\section{Twisting threshold of a charged contact hole when the ion is slowed}

\subsection{Model and conventions}

A cylindrical contact hole in an oxide has diameter $d$, depth $L$ and aspect ratio $A=L/d$. The coordinate $z$ runs down the axis from the mouth, $z=0$, to the floor, $z=L$, and $x$ runs across the hole from the axis. The charge on the wall and the floor is represented by the potential that it produces inside the hole, which is taken to be
\begin{equation}
\phi(x,z)=V_b\,\frac{z}{L}-U\,\frac{x}{d},\qquad U>0 .
\label{eq:phi}
\end{equation}
This function is linear in the coordinates and therefore satisfies Laplace's equation. At each depth the wall at $x=-d/2$ is more positive by $U$ than the wall at $x=+d/2$, and the centre of the floor is more positive by $V_b$ than the centre of the mouth. The field is uniform, with components $E_x=U/d$ and $E_z=-V_b/L$.

An ion of mass $m$ and charge $+e$ enters at $x=z=0$, moving along the axis with kinetic energy $eV$ and hence with speed
\begin{equation}
v_0=\sqrt{2\frac{eV}{m}} .
\label{eq:v0}
\end{equation}
Its motion is nonrelativistic and free of collisions, the potential is constant in time, and no other force acts. Unless stated otherwise, $0\le V_b<V$.

Let $X$ be the transverse displacement of the ion when it reaches the plane $z=L$, the trajectory being continued through the wall in the same field if necessary. The transverse force has a fixed sign, so $x$ grows monotonically, and the ion strikes the wall before the floor if $X>d/2$. The \emph{twisting threshold} $U_c$ is defined as the value of $U$ at which $X=d/2$. Above it, an ion that enters on the axis delivers its impact to one side of the hole instead of the floor.

The question is whether a contact with $A=20$ and $U=1$~V lies above this threshold for ions of energy $eV=500$~eV. The floor potential is an assumed parameter of the model, $V_b=480$~V. To express results as lengths and times we also use an assumed diameter $d=50$~nm, which makes $L=1.0$~$\mu$m, and an ion mass of 40~amu. All numerical results below belong to this model.

\subsection{A wrong attempt}

\textbf{The argument of this subsection is wrong, and so is its answer.} It applies the deflection formula for an ion of constant axial speed to an ion that is greatly slowed by the vertical charging.

The attempt starts from the separation of the two motions. The axial field reduces the axial kinetic energy from $eV$ to $e(V-V_b)=20.0$~eV at the floor. It has no component along $x$, and the attempt concludes that it may be left out of the deflection. The transverse force is $eU/d$ and the initial transverse velocity is zero, so
\begin{equation}
x(t)=\frac{eU}{2md}\,t^2 .
\tag{W1}\label{eq:W1}
\end{equation}
The time of flight to the floor is written as the depth divided by the speed of the ion,
\begin{equation}
t_0=\frac{L}{v_0}=\frac{L}{\sqrt{2}}\sqrt{\frac{m}{eV}} .
\tag{W2}\label{eq:W2}
\end{equation}
Inserting this time into \eqref{eq:W1} gives the displacement
\begin{equation}
X_0=\frac{UL^2}{4Vd},\qquad \frac{X_0}{d}=\frac{UA^2}{4V},
\tag{W3}\label{eq:W3}
\end{equation}
and the condition $X_0>d/2$ for a wall strike becomes
\begin{equation}
\frac{U}{V}>\frac{2}{A^2} .
\tag{W4}\label{eq:W4}
\end{equation}
With the numbers of the setting, $t_0=20.4$~ps and $X_0=0.200\,d$, or 10~nm, in a hole of radius 25~nm. The threshold comes out as $(2/A^2)V=2.50$~V.

\textbf{Wrong answer:} the ion lands on the floor, and the wall potential difference could grow by a factor of 2.50 before the ion touched the wall.

\subsection{The symptom}

The floor potential appears nowhere in \eqref{eq:W3}. The attempt therefore predicts the same landing point for every $V_b$, and nothing in its reasoning prevents the choice $V_b>V$. For that choice the axial kinetic energy $e(V-V_bz/L)$ vanishes at the depth $z=LV/V_b$, which is less than $L$. The attempt then assigns a landing point on the floor to an ion that cannot get there.

An energy balance shows that the defect is already present for $V_b<V$. In a static potential the total energy
\begin{equation}
\mathcal{E}=\frac{m}{2}\left(\dot x^2+\dot z^2\right)+e\phi(x,z)
\label{eq:energy}
\end{equation}
must keep its initial value $eV$. The trajectory behind \eqref{eq:W3} consists of \eqref{eq:W1} together with $z=v_0t$. Along it the transverse kinetic energy $m\dot x^2/2$ equals $eUx/d$ and cancels the transverse part of $e\phi$, while the axial kinetic energy stays at $eV$. Hence
\begin{equation}
\mathcal{E}_{\mathrm{attempt}}=eV+eV_b\,\frac{z}{L} .
\label{eq:violation}
\end{equation}
The ion of the attempt enters with 500~eV and arrives with a total energy of 980~eV, although no source of energy is present.

The attempt also contradicts its own statement of the landing energy. An axial energy of 20.0~eV corresponds to a speed of 9.82~km/s, whereas the entry speed is 49.1~km/s. An ion that slows steadily from the second value to the first has a mean speed below $v_0$, so it cannot cover the depth $L$ in the time $L/v_0$.

\subsection{The faulty line}

The faulty line is \eqref{eq:W2}. Equation \eqref{eq:W1} is correct: the axial field does not enter the transverse equation of motion, and $x$ as a function of \emph{time} is independent of $V_b$. The quantity required, however, is $x$ at a given \emph{depth}, and the time needed to reach that depth is set by the axial motion. The line should read
\begin{equation}
t_L=\int_0^L\frac{dz}{v_z(z)},\qquad v_z(z)=\sqrt{\frac{2e}{m}\left(V-V_b\frac{z}{L}\right)} .
\label{eq:transit}
\end{equation}
For $V_b=0$ this reduces to $L/v_0$, and \eqref{eq:W3} and \eqref{eq:W4} are then the correct deflection and threshold. For $V_b>0$ the integrand exceeds $1/v_0$ at every depth below the mouth. The transverse force acts for longer than the attempt allows, and the error in the time enters the displacement squared.

\subsection{The mended derivation}

Introduce the fraction of the axial energy lost on the way down and the ratio of the final to the initial axial speed,
\begin{equation}
\beta=\frac{V_b}{V},\qquad s=\frac{v_z(L)}{v_0}=\sqrt{1-\beta},\qquad 0<s\le 1 .
\label{eq:s}
\end{equation}
The equations of motion in the potential \eqref{eq:phi} are $m\ddot x=eU/d$ and $m\ddot z=-eV_b/L$. Their solution for the given initial conditions is
\begin{equation}
x=\frac{eU}{2md}\,t^2,\qquad z=v_0t-\frac{eV_b}{2mL}\,t^2 .
\label{eq:motion}
\end{equation}
Along this trajectory $m\dot z^2/2=eV-eV_bz/L$, so the energy \eqref{eq:energy} stays equal to $eV$ and the surplus in \eqref{eq:violation} is gone.

Because the axial acceleration is constant, the time average of the axial speed during the descent is the mean of its initial and final values. The time to reach the depth $z$ is therefore
\begin{equation}
t(z)=\frac{2z}{v_0+v_z(z)}=\frac{2z}{v_0\left(1+\sqrt{1-\beta z/L}\right)},
\label{eq:tz}
\end{equation}
and at the floor
\begin{equation}
t_L=\frac{2}{1+s}\,\frac{L}{v_0},
\label{eq:tL}
\end{equation}
which is the value of the integral \eqref{eq:transit}. Substituting \eqref{eq:tz} into the first of equations \eqref{eq:motion} and using \eqref{eq:v0} gives the path,
\begin{equation}
x(z)=\frac{Uz^2}{Vd\left(1+\sqrt{1-\beta z/L}\right)^2} .
\label{eq:path}
\end{equation}
The mass has cancelled. At $z=L$ the displacement is
\begin{equation}
X=G\,\frac{UL^2}{4Vd},\qquad G=\frac{4}{(1+s)^2},
\label{eq:X}
\end{equation}
and the condition $X>d/2$ becomes
\begin{equation}
\frac{U}{V}>\frac{U_c}{V}=\frac{1}{2}\left(\frac{1+\sqrt{1-V_b/V}}{A}\right)^2 .
\label{eq:threshold}
\end{equation}
This is the twisting threshold for an ion that enters along the axis and moves without collisions in the static, uniform field of \eqref{eq:phi}, with $0\le V_b<V$. At $V_b=0$ it returns \eqref{eq:W4}. For $V_b>V$ the square root is not real, in agreement with the fact that the ion does not reach the floor.

The path can be checked without reference to the time. Writing $d/dt=v_z\,d/dz$ in the transverse equation of motion, with $v_z$ from \eqref{eq:transit}, gives
\begin{equation}
2\left(V-V_b\frac{z}{L}\right)\frac{d^2x}{dz^2}-\frac{V_b}{L}\,\frac{dx}{dz}=\frac{U}{d} .
\label{eq:ray}
\end{equation}
The function \eqref{eq:path} satisfies this equation with $x=dx/dz=0$ at the mouth. The parabola of the attempt solves the same equation without its two terms in $V_b$. The first of them expresses that a slower ion is bent more per unit depth. The second expresses that the slope $\dot x/\dot z$ steepens as $\dot z$ falls, even at a fixed transverse velocity.

Equation \eqref{eq:X} has the form of \eqref{eq:W3} with $V$ replaced by
\begin{equation}
V_{\mathrm{eff}}=\frac{V}{G}=\left(\frac{\sqrt{V}+\sqrt{V-V_b}}{2}\right)^2 ,
\label{eq:Veff}
\end{equation}
the voltage that corresponds to the mean axial speed. Here $V_{\mathrm{eff}}=180$~V. Replacing $V$ by the landing value $V-V_b$ would not mend the attempt. It would multiply $X_0$ by $1/s^2$, which exceeds $G$ for $V_b>0$ because $s<(1+s)/2$. In the present setting that replacement gives a displacement of $5\,d$, too large by a factor of 9.

\subsection{The size of the error}

In the setting, $\beta=0.960$ and $s=0.200$. The time of flight to the plane of the floor is $t_L=33.9$~ps, longer than $t_0$ by a factor of 1.67. The displacement is larger than that of the attempt by the square of this factor, $G=2.78$:
\begin{equation}
X=0.556\,d=27.8~\mathrm{nm},\qquad U_c=0.900~\mathrm{V} .
\label{eq:numbers}
\end{equation}
The attempt falls short of the true displacement by 64\,\% and overstates the threshold by the factor $G$. Since $U=1$~V exceeds $U_c$, its verdict is reversed: \textbf{the ion strikes the wall before it reaches the floor.}

The same comparison can be made in terms of the aspect ratio. Solving \eqref{eq:threshold} for $A$ at fixed $U$, $V$ and $V_b$ gives the critical value
\begin{equation}
A_c=(1+s)\sqrt{\frac{V}{2U}} .
\label{eq:Ac}
\end{equation}
It equals 19.0, below the aspect ratio of the contact, whereas the attempt, which amounts to setting $s=1$, puts it at 31.6.

The point of impact follows from \eqref{eq:motion}. The ion reaches $x=d/2$ at the time $t_w=d\sqrt{m/(eU)}$, and for $U>U_c$ its depth at that moment is
\begin{equation}
z_w=d\left(\sqrt{2\frac{V}{U}}-\frac{V_b}{2UA}\right) .
\label{eq:zw}
\end{equation}
This gives $z_w=0.981\,L$, a point 18.9~nm above the floor. There the transverse kinetic energy is $eU/2$ and the axial kinetic energy is $e(V-V_bz_w/L)=29.1$~eV. The angle $\theta_w$ between the velocity and the axis obeys
\begin{equation}
\tan\theta_w=\sqrt{\frac{U/2}{V-V_bz_w/L}} ,
\label{eq:angle}
\end{equation}
so that $\theta_w=7.47^\circ$. The parabola of the attempt ends on the floor with slope $\frac{1}{2}UA/V$, an angle of $1.15^\circ$.

The error builds up with depth. By \eqref{eq:path}, the ratio of the true displacement to that of the attempt at depth $z$ is $4/(1+\sqrt{1-\beta z/L})^2$. It starts from 1 at the mouth, is 1.35 at half depth and reaches 2.78 at the plane of the floor. By \eqref{eq:tz}, the lower half of the depth takes up 65\,\% of the time $t_L$.

The following table shows the dependence on the assumed floor potential, with $A$, $U$ and $V$ unchanged. The attempt gives the entries of the first row in every case.

\begin{center}
\begin{tabular}{cccccc}
\hline
$V_b$ (V) & $s$ & $G$ & $X/d$ & $U_c$ (V) & surface struck first \\
\hline
0 & 1 & 1 & 0.200 & 2.50 & floor \\
250 & 0.707 & 1.37 & 0.275 & 1.82 & floor \\
400 & 0.447 & 1.91 & 0.382 & 1.31 & floor \\
450 & 0.316 & 2.31 & 0.462 & 1.08 & floor \\
480 & 0.200 & 2.78 & 0.556 & 0.900 & wall \\
495 & 0.100 & 3.31 & 0.661 & 0.756 & wall \\
\hline
\end{tabular}
\end{center}

As $V_b$ rises from 0 towards $V$, $s$ falls from 1 towards 0, so $G$ increases monotonically and $1\le G<4$. Three ranges of $U$ follow. For $U/V>2/A^2$ the ion strikes the wall at every $V_b$ in this interval, so \eqref{eq:W4} remains a sufficient condition for a wall strike. For $U/V\le\frac{1}{2}A^{-2}$, here $U\le0.625$~V, it reaches the floor at every such $V_b$. Between these limits the outcome depends on the floor potential, and by \eqref{eq:threshold} the wall is struck when
\begin{equation}
V_b>V_b^{*}=V\left[1-\left(A\sqrt{\frac{2U}{V}}-1\right)^2\right] .
\label{eq:Vstar}
\end{equation}
The contact of the setting lies in this middle range, with $V_b^{*}=465$~V. Below that floor potential the attempt reaches the right verdict, although it underestimates the displacement for any $V_b>0$.

How far does the floor potential lower the twisting threshold? The plot shows $U_c$ from \eqref{eq:threshold} against $V_b$ for $A=20$ and $V=500$~V, with wall strikes above the curve, together with the constant 2.50~V of the attempt. The two agree at $V_b=0$, but the true threshold falls ever more steeply towards 0.625~V as $V_b$ approaches $V$, and it drops below the contact's $U=1$~V at $V_b^{*}=465$~V.

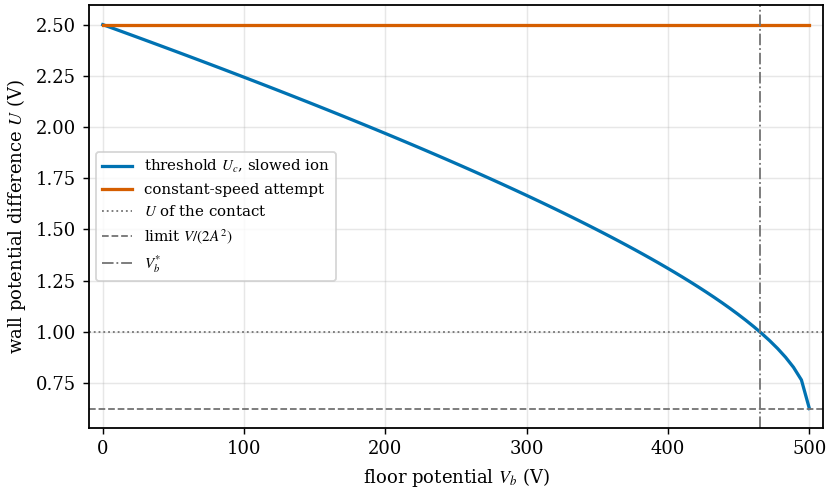

For weak retardation, expansion of \eqref{eq:X} gives
\begin{equation}
G=1+\frac{\beta}{2}+\frac{5\beta^2}{16}+O(\beta^3) .
\label{eq:series}
\end{equation}
The relative shortfall of \eqref{eq:W3} is $1-X_0/X=1-(1+s)^2/4$. It stays within a tolerance $\epsilon<3/4$ if $s\ge 2\sqrt{1-\epsilon}-1$, that is, if
\begin{equation}
\frac{V_b}{V}\le 4\left[\sqrt{1-\epsilon}-(1-\epsilon)\right] .
\label{eq:tolerance}
\end{equation}
For $\epsilon=0.1$ and the ion energy of the setting, the constant-speed formula thus requires $V_b\le97.4$~V, a limit that the assumed floor potential exceeds by a factor of 4.93.